# Reading the Li⁺ density tail from its local exchange kernels

## Conventions and the task

I use Hartree atomic units: energies in $E_h$, lengths in $a_0$, densities in $a_0^{-3}$. Logarithms act on the numerical values in these units. Li⁺ is taken as a closed-shell ion with two electrons and a spherical density $n(r)$.

My model has two premises.

1. In the radial window of the data, the density is a single exponential, $n(r)=A\,e^{-2\kappa r}$.
2. The recorded kernels belong to the local part of the exchange functional, which is LDA exchange with an unknown positive weight $\lambda$:

$$E_x^{\rm loc}=-\frac{3\lambda}{4}\left(\frac{3}{\pi}\right)^{1/3}\int n^{4/3}\,d^3r .$$

The task is to infer $\lambda$, $A$ and $\kappa$ from the first and second derivatives of the local exchange potential, $f_x$ and $g_x$. The values below were made for this exercise and are rounded to three figures.

| $r$ ($a_0$) | $f_x$ ($E_h a_0^3$) | $g_x$ ($E_h a_0^6$) |
|---|---|---|
| 2.0 | −36.8 | 43200 |
| 2.5 | −173 | 2.26 × 10⁶ |
| 3.0 | −853 | 1.14 × 10⁸ |
| 3.5 | −4140 | 5.71 × 10⁹ |
| 4.0 | −19500 | 3.00 × 10¹¹ |

Each entry carries an independent relative standard uncertainty $\sigma$ of 1.5 percent, rounding included. The radii are first treated as free of error.

## The kernels

Differentiating the energy density with respect to $n$ gives

$$v_x=-\lambda C n^{1/3},\qquad C=\left(\frac{3}{\pi}\right)^{1/3}.$$

In the adiabatic approximation, the potential at time $t$ is this function of the density at the same time. A density change $\delta n$ at a point therefore changes the potential there by

$$\delta v_x=f_x\,\delta n+\tfrac12 g_x\,\delta n^2+\tfrac16 h_x\,\delta n^3+\dots$$

The coefficients are successive derivatives of $v_x$:

$$f_x=\frac{v_x}{3n},\qquad g_x=-\frac{2v_x}{9n^2},\qquad h_x=\frac{10v_x}{27n^3}.$$

The full kernels are these coefficients multiplied by delta functions that set all positions equal and all times equal. Since $v_x<0$, the signs are $f_x<0$, $g_x>0$, $h_x<0$. As $n\to0$ the magnitudes diverge as $n^{-2/3}$, $n^{-5/3}$ and $n^{-8/3}$. In the exponential tail they grow as $e^{4\kappa r/3}$, $e^{10\kappa r/3}$ and $e^{16\kappa r/3}$.

The divergence belongs to the coefficients. For a proportional change $\delta n=xn$, the first three terms add up to

$$v_x\left(\frac{x}{3}-\frac{x^2}{9}+\frac{5x^3}{81}\right),$$

and at fixed $x$ each of them vanishes with $v_x$ as $n\to0$.

## Can the data separate the parameters?

I first try $f_x$ alone. Its magnitude is $\lambda C n^{-2/3}/3$, so the replacement $A\to sA$, $\lambda\to s^{2/3}\lambda$ leaves every $f_x$ value unchanged. These data fix $\kappa$ and the combination $\lambda A^{-2/3}$, but not $\lambda$ and $A$ separately.

The same replacement multiplies $g_x$ by $s^{-1}$. The second-order kernel therefore breaks the degeneracy. Point by point, the ratio of the two kernels gives the density without any knowledge of $\lambda$:

$$n=-\frac{2f_x}{3g_x}.$$

To get the weight as well, I define for each radius $r_j$

$$y_j=\ln\frac{-3f_x(r_j)}{C},\qquad z_j=\ln\frac{9g_x(r_j)}{2C}.$$

With $\ell=\ln\lambda$, the model says

$$y_j=\ell-\tfrac23\ln n_j,\qquad z_j=\ell-\tfrac53\ln n_j,$$

and solving this pair gives

$$\ln n_j=y_j-z_j,\qquad \ell=\frac{5y_j-2z_j}{3}.$$

This step does not use the exponential premise. It yields:

| $r$ ($a_0$) | $n$ ($a_0^{-3}$) | $\lambda$ |
|---|---|---|
| 2.0 | 5.68 × 10⁻⁴ | 0.769 |
| 2.5 | 5.10 × 10⁻⁵ | 0.725 |
| 3.0 | 4.99 × 10⁻⁶ | 0.759 |
| 3.5 | 4.83 × 10⁻⁷ | 0.777 |
| 4.0 | 4.33 × 10⁻⁸ | 0.733 |

To first order, a relative error in a kernel is an absolute error in its logarithm. A single-point $\lambda$ thus has relative uncertainty $\sigma\sqrt{29}/3$, or 2.7 percent.

## Fitting all points together

Let $M=5$ be the number of radii, $\bar r$ their mean, $d_j=r_j-\bar r$ and $D=\sum_j d_j^2$. I write $\bar u=\ln A-2\kappa\bar r$ for the mean of $\ln n_j$. The model becomes

$$y_j=\ell-\tfrac23\bar u+\tfrac43\kappa d_j,\qquad z_j=\ell-\tfrac53\bar u+\tfrac{10}{3}\kappa d_j .$$

All logarithms have the same standard uncertainty $\sigma$, so I minimise the sum of squared residuals divided by $\sigma^2$. Define the slopes

$$s_y=\frac1D\sum_j d_jy_j,\qquad s_z=\frac1D\sum_j d_jz_j .$$

Because $\sum_j d_j=0$, the parameter-dependent part of the sum of squares splits into

$$M\left[(\bar y-\ell+\tfrac23\bar u)^2+(\bar z-\ell+\tfrac53\bar u)^2\right]
+D\left[(s_y-\tfrac43\kappa)^2+(s_z-\tfrac{10}{3}\kappa)^2\right].$$

The first bracket can be made zero. Setting the derivative of the second bracket with respect to $\kappa$ to zero completes the solution:

$$\bar u=\bar y-\bar z,\qquad \ell=\frac{5\bar y-2\bar z}{3},\qquad
\kappa=\frac{3(2s_y+5s_z)}{58}.$$

The prefactor follows from $\ln A=\bar u+2\kappa\bar r$.

From the table I get $\bar y=$ 7.8568, $\bar z=$ 20.069, $s_y=$ 3.1441 $a_0^{-1}$ and $s_z=$ 7.8683 $a_0^{-1}$.

## How the errors carry through

The means have variance $\sigma^2/M$ and the slopes have variance $\sigma^2/D$. Means and slopes are uncorrelated, again because $\sum_j d_j=0$. Inserting this in the linear formulas gives

$$\operatorname{Var}(\ell)=\frac{29\sigma^2}{9M},\qquad
\operatorname{Var}(\kappa)=\frac{9\sigma^2}{116D},$$

$$\operatorname{Var}(\ln A)=\sigma^2\left(\frac2M+\frac{9\bar r^2}{29D}\right),\qquad
\operatorname{Cov}(\ell,\ln A)=\frac{7\sigma^2}{3M}.$$

The second term of $\operatorname{Var}(\ln A)$ is the cost of extrapolating from $\bar r$ back to $r=0$. The two kernels also contribute unequally to $\kappa$. Used alone, $f_x$ would give an uncertainty $3\sigma/(4\sqrt D)$, while $g_x$ would give $3\sigma/(10\sqrt D)$. The steeper kernel is the tighter one by a factor $5/2$.

The inferred parameters, with one standard uncertainty, are:

| Parameter | Value | Uncertainty |
|---|---|---|
| $\lambda$ | 0.752 | 0.009 |
| $A$ ($a_0^{-3}$) | 7.02 | 0.13 |
| $\kappa$ ($a_0^{-1}$) | 2.3602 | 0.0026 |

The correlation coefficient of $\ln\lambda$ and $\ln A$ is 0.47. It is positive, so an overestimated prefactor tends to come with an overestimated weight.

The minimum of $\chi^2$ is 6.2. Ten data and three parameters leave 7 degrees of freedom. For independent Gaussian errors in the logarithms, $\chi^2$ has mean 7 and standard deviation $\sqrt{14}$. My value lies within one standard deviation of the mean, so the residuals give no reason to reject the model.

The plot below shows the logarithms $y_j$ and $z_j$ from the data as points and the joint fit as lines, with $\lambda=$ 0.752, $A=$ 7.02 $a_0^{-3}$ and $\kappa=$ 2.3602 $a_0^{-1}$. Both sets of points follow their straight lines closely, and the line for $g_x$ is steeper than the one for $f_x$ by the factor $5/2$.

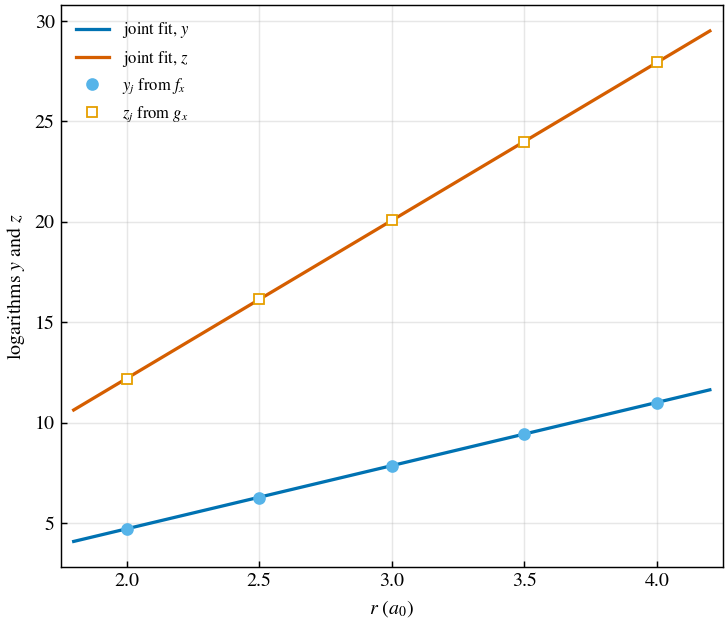

## Errors that averaging does not remove

**A common scale error.** If all $f_x$ and $g_x$ values are multiplied by the same factor $1+\epsilon$, then every $y_j$ and $z_j$ shifts by $\ln(1+\epsilon)$. The density and $\kappa$ stay put, and $\lambda$ absorbs the whole factor.

**A radial offset.** Let the true distance be $r_j+\delta$ when the table says $r_j$. The fit then returns $Ae^{-2\kappa\delta}$ in place of $A$, with $\lambda$ and $\kappa$ unchanged. For an assumed offset of 0.01 $a_0$, the shift in $\ln A$ has magnitude 0.047. This exceeds the statistical uncertainty of $\ln A$, which is 0.018.

**A spin convention.** Exchange obeys the spin-scaling relation $E_x[n_\uparrow,n_\downarrow]=\tfrac12E_x[2n_\uparrow]+\tfrac12E_x[2n_\downarrow]$. Hence $v_{x\sigma}=v_x(2n_\sigma)$, and each derivative with respect to $n_\sigma$ adds a factor 2:

$$f_{\sigma\sigma}=2f_x(2n_\sigma),\qquad g_{\sigma\sigma\sigma}=4g_x(2n_\sigma),\qquad h_{\sigma\sigma\sigma\sigma}=8h_x(2n_\sigma).$$

Components with mixed spins vanish. In closed-shell Li⁺, $2n_\sigma=n$. If I mistook spin-resolved entries for total-density ones, $y_j$ would rise by $\ln2$ and $z_j$ by $2\ln2$. I would infer half the density and a weight too large by $2^{1/3}$, with the correct $\kappa$. The fit quality would not reveal the mistake, because constant shifts of $y_j$ and $z_j$ are absorbed by $\bar u$ and $\ell$. The table here refers to the total density.

## Two uses of the result

**The third-order kernel.** The three coefficients satisfy $f_xh_x/g_x^2=5/2$ at every density, so $h_x$ needs no new parameter. I extend the exponential premise to $r=$ 4.5 $a_0$ and use

$$h_x(r)=-\frac{10\lambda C}{27}\left(Ae^{-2\kappa r}\right)^{-8/3}.$$

In $\ln(-h_x)$, the errors of the means enter as $2\bar z-\bar y$, which has variance $5\sigma^2/M$. Adding the slope part gives

$$\operatorname{Var}[\ln(-h_x)]=\sigma^2\left[\frac5M+\frac{64(r-\bar r)^2}{29D}\right].$$

The prediction is $h_x=$ −6.05 × 10²¹ $E_ha_0^9$, with a relative uncertainty of 2.6 percent.

**The electron count.** Continued over all space, the fitted exponential would hold

$$N_{\exp}=\int_0^\infty4\pi r^2Ae^{-2\kappa r}\,dr=\frac{\pi A}{\kappa^3}$$

electrons. The errors of $A$ and $\kappa$ are correlated, so I propagate them through $\bar u$ and $\kappa$:

$$\operatorname{Var}(\ln N_{\exp})=\sigma^2\left[\frac2M+\left(2\bar r-\frac3\kappa\right)^2\frac{9}{116D}\right].$$

This gives $N_{\exp}=$ 1.68 with uncertainty 0.03. The count is more than five standard uncertainties below 2, and it stays below 2 after correction for the assumed radial offset. Since Li⁺ holds two electrons, the model density must exceed the fitted exponential somewhere outside the data window. The inferred $A$ is therefore a tail amplitude and cannot be obtained by normalising one exponential to two electrons.